\section*{Problem: spots against speed for a flat silicon scanner}

A uniform square silicon plate of side $D=1\,\mathrm{mm}$ and thickness $t=60\,\mu\mathrm{m}$ rotates sinusoidally about its central axis, which is parallel to two of its sides. The drive and the restoring springs apply their torque along this axis, evenly over its length. The faces are (001) planes, the axis lies along [010], and the plate therefore bends along [100].

For the stiffness I take the compiled values $C_{11}=165.64\,\mathrm{GPa}$ and $C_{12}=63.94\,\mathrm{GPa}$ (Oses 2018, temperature not stated). For the density I use an assumed $\rho=2300\,\mathrm{kg/m^3}$, so the numerical limits below belong to this model plate.

Light falls on the resting plate at normal incidence and fills it uniformly. Neighbouring spots are separated by the angle $K\lambda/D$ with $K=1$, the distance from the centre to the first zero of the diffraction pattern. The rms surface error, taken about the best-fit plane at full deflection, must not exceed $\lambda/28$.

\begin{enumerate}
\item[(a)] Find the limit on $Nf^2$, where $N$ is the number of spots and $f$ the scan frequency.
\item[(b)] How many spots are allowed at $f=20\,\mathrm{kHz}$?
\item[(c)] Which mechanical amplitudes give this number at $\lambda=633\,\mathrm{nm}$ and at $450\,\mathrm{nm}$?
\item[(d)] Up to what frequency can the plate deliver $1000$ spots?
\end{enumerate}

\section*{Solution}

\subsection*{Premises}

I work to first order in the angle. Let $\theta$ be the amplitude, in radians, of the best-fit plane, and let $x$ be the distance from the axis. I describe the bending by the Euler--Bernoulli model: the deflection depends on $x$ alone, and the moment per unit width is $Et^3/12$ times the curvature. Here $E$ is Young's modulus along [100]. Transverse curvature is set to zero as part of the model.

\subsection*{(a) The bending shape}

At full deflection the plane accelerates back towards rest at $\omega^2\theta x$, with $\omega=2\pi f$. In the frame of the plate this is an outward load per unit area, $\rho t\omega^2\theta x$, in the direction of the displacement. I leave out the extra load due to the bending itself and check it in part (b).

Let $w$ be the deflection measured from the tangent at the axis. On the half $0\le x\le L$, with $L=D/2$,
\begin{equation}
\frac{Et^3}{12}\,\frac{d^4w}{dx^4}=\rho t\omega^2\theta x .
\end{equation}
With $\xi=x/L$ and $w=A\,g(\xi)$ this becomes
\begin{equation}
g''''=\xi,\qquad A=\frac{12\rho\omega^2\theta L^5}{Et^2}.
\end{equation}
The tangent condition gives $g(0)=g'(0)=0$. The free edge carries neither moment nor shear force, so $g''(1)=g'''(1)=0$. I integrate step by step:
\begin{align}
g'''&=\frac{\xi^2-1}{2},\\
g''&=\frac{\xi^3}{6}-\frac{\xi}{2}+\frac13,\\
g&=\frac{\xi^5}{120}-\frac{\xi^3}{12}+\frac{\xi^2}{6}.
\end{align}
The other half bends by the same amount in the opposite direction. The deflection is thus odd in $x$, its mean vanishes, and one half suffices for the mean square.

\subsection*{Removing the tilt}

A uniform tilt turns the reflected beam without blurring it, so I subtract the best straight line $b\xi$. Least squares gives
\begin{equation}
b=\frac{\int_0^1\xi g\,d\xi}{\int_0^1\xi^2\,d\xi}=3\cdot\frac{11}{420}=\frac{11}{140}.
\end{equation}
The remaining rms error is $\sigma=cA$, where
\begin{equation}
c=\left[\int_0^1\left(g-\frac{11}{140}\xi\right)^2d\xi\right]^{1/2}
=0.007706.
\end{equation}
Inserting $L=D/2$ and $\omega=2\pi f$ into $A$, I get
\begin{equation}
\sigma=\frac{3\pi^2c}{2}\,\frac{\rho f^2\theta D^5}{Et^2}.
\end{equation}

\subsection*{Bringing in the spots}

The plate swings from $-\theta$ to $+\theta$. Reflection doubles each angle, so the beam sweeps $4\theta$ in total. Division by the spot separation gives
\begin{equation}
N=\frac{4\theta D}{K\lambda},\qquad\text{hence}\qquad \theta=\frac{NK\lambda}{4D}.
\end{equation}
I put this amplitude into $\sigma$ and divide by the wavelength:
\begin{equation}
\frac{\sigma}{\lambda}=\frac{3\pi^2c}{8}\,\frac{K\rho D^4}{Et^2}\,Nf^2 .
\end{equation}
Neither $\lambda$ nor $\theta$ is left on the right. Both the permitted error and the amplitude needed for $N$ spots are proportional to $\lambda$. The condition $\sigma\le\lambda/28$ therefore becomes
\begin{equation}
\boxed{\,Nf^2\le C\,\frac{Et^2}{K\rho D^4},\qquad C=\frac{2}{21\pi^2c}=1.25\,}
\end{equation}

\subsection*{The modulus and the numerical limit}

For uniaxial stress along [100] the two lateral stresses vanish. Each lateral strain is then $-C_{12}/(C_{11}+C_{12})$ times the axial strain, and
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=130.0\,\mathrm{GPa}.
\end{equation}
The plate enters through the combination
\begin{equation}
\frac{Et^2}{\rho D^4}
=\frac{(130.0\,\mathrm{GPa})(60\,\mu\mathrm{m})^2}{(2300\,\mathrm{kg/m^3})(1\,\mathrm{mm})^4}
=0.2035\,\mathrm{MHz^2}.
\end{equation}
The units work out because $\mathrm{Pa\,m^2/(kg\,m^{-3}\,m^4)}=\mathrm{s^{-2}}$. With $K=1$ the limit is
\begin{equation}
Nf^2\le 0.2549\,\mathrm{MHz^2}.
\end{equation}

\subsection*{(b) Spots at the given frequency}

\begin{equation}
N_{\max}=\frac{0.2549\,\mathrm{MHz^2}}{(20\,\mathrm{kHz})^2}=637.1,
\end{equation}
which allows $637$ whole spots.

Now I check the load that I left out. The residual shape $r=A(g-11\xi/140)$ adds a load $\rho t\omega^2r$, and its ratio to the load I kept is
\begin{equation}
\frac{r}{\theta x}=\frac{A}{\theta L}\left(\frac{g}{\xi}-\frac{11}{140}\right).
\end{equation}
The derivative of $g/\xi$ is $(1-\xi)/6+\xi^3/30$, which is positive on the plate. The bracket therefore rises from $-11/140$ at the axis to $11/840$ at the edge, and its largest magnitude is $11/140$. With
\begin{equation}
\frac{A}{\theta L}=\frac{12\rho\omega^2L^4}{Et^2}=0.0582
\end{equation}
the omitted load is at most $0.46\,\%$ of the load I kept.

\subsection*{(c) Amplitudes at two wavelengths}

I use the limiting value of $N$ before rounding. At $633\,\mathrm{nm}$,
\begin{equation}
\theta=\frac{K\lambda N_{\max}}{4D}
=\frac{1\times(633\,\mathrm{nm})\times 637.1}{4\times(1\,\mathrm{mm})}
=0.1008\,\mathrm{rad}=5.78^\circ .
\end{equation}
At $450\,\mathrm{nm}$ the same formula gives $0.07168\,\mathrm{rad}$, or $4.11^\circ$.

As a check I go back to the shape at the first wavelength. The amplitude factor is $A=2.934\,\mu\mathrm{m}$, so $\sigma=cA=22.6\,\mathrm{nm}$. This equals $\lambda/28$, as it should. At the second wavelength the error is $16.1\,\mathrm{nm}$, again $\lambda/28$. The shorter wavelength demands a flatter surface but needs a smaller swing, and the number of spots stays the same.

\subsection*{(d) Frequency for the larger spot count}

Solving the limit for the frequency,
\begin{equation}
f_{\max}=\sqrt{\frac{0.2549\,\mathrm{MHz^2}}{1000}}=16.0\,\mathrm{kHz}.
\end{equation}
To keep $20\,\mathrm{kHz}$ with this spot count at the same side length, I would have to thicken the plate, since the limit grows as $t^2$:
\begin{equation}
t=(60\,\mu\mathrm{m})\sqrt{\frac{1000}{637.1}}=75.2\,\mu\mathrm{m}.
\end{equation}

Thickening the plate raises the spot limit at every frequency, as the plot of $N_{\max}$ against $f$ shows for $t=60\,\mu\mathrm{m}$ and $t=75.2\,\mu\mathrm{m}$, with $D=1\,\mathrm{mm}$ and $K=1$ held fixed. The curve of the thinner plate falls to $1000$ spots at $16.0\,\mathrm{kHz}$, that of the thicker plate only at $20\,\mathrm{kHz}$.

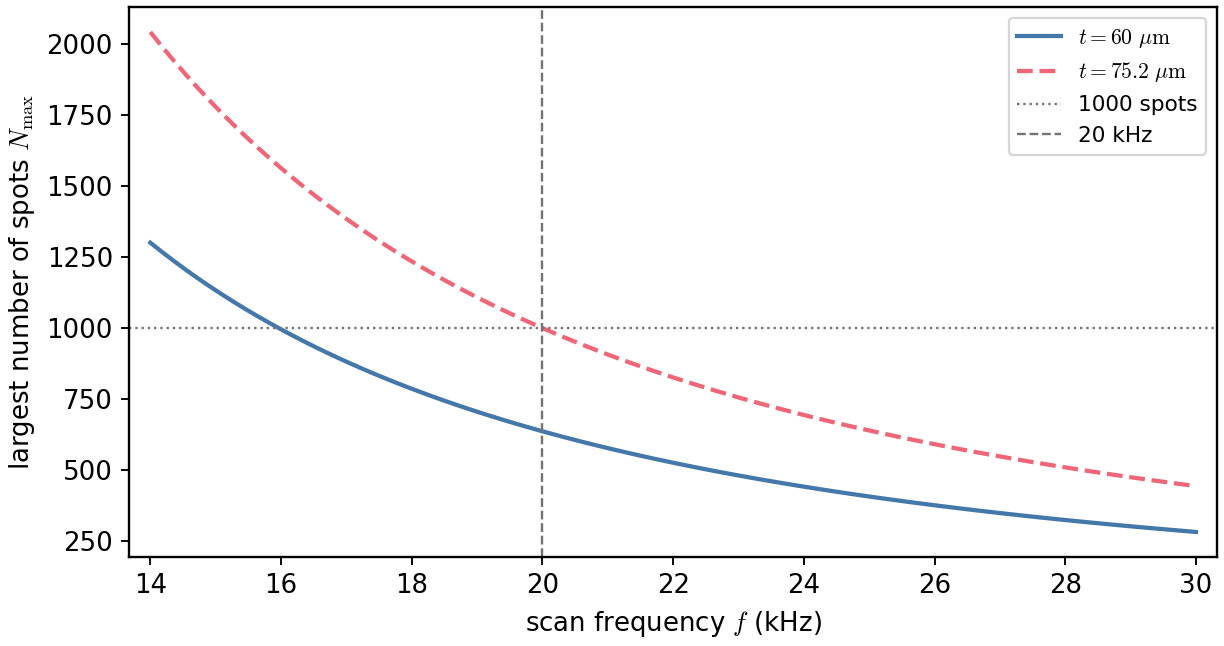

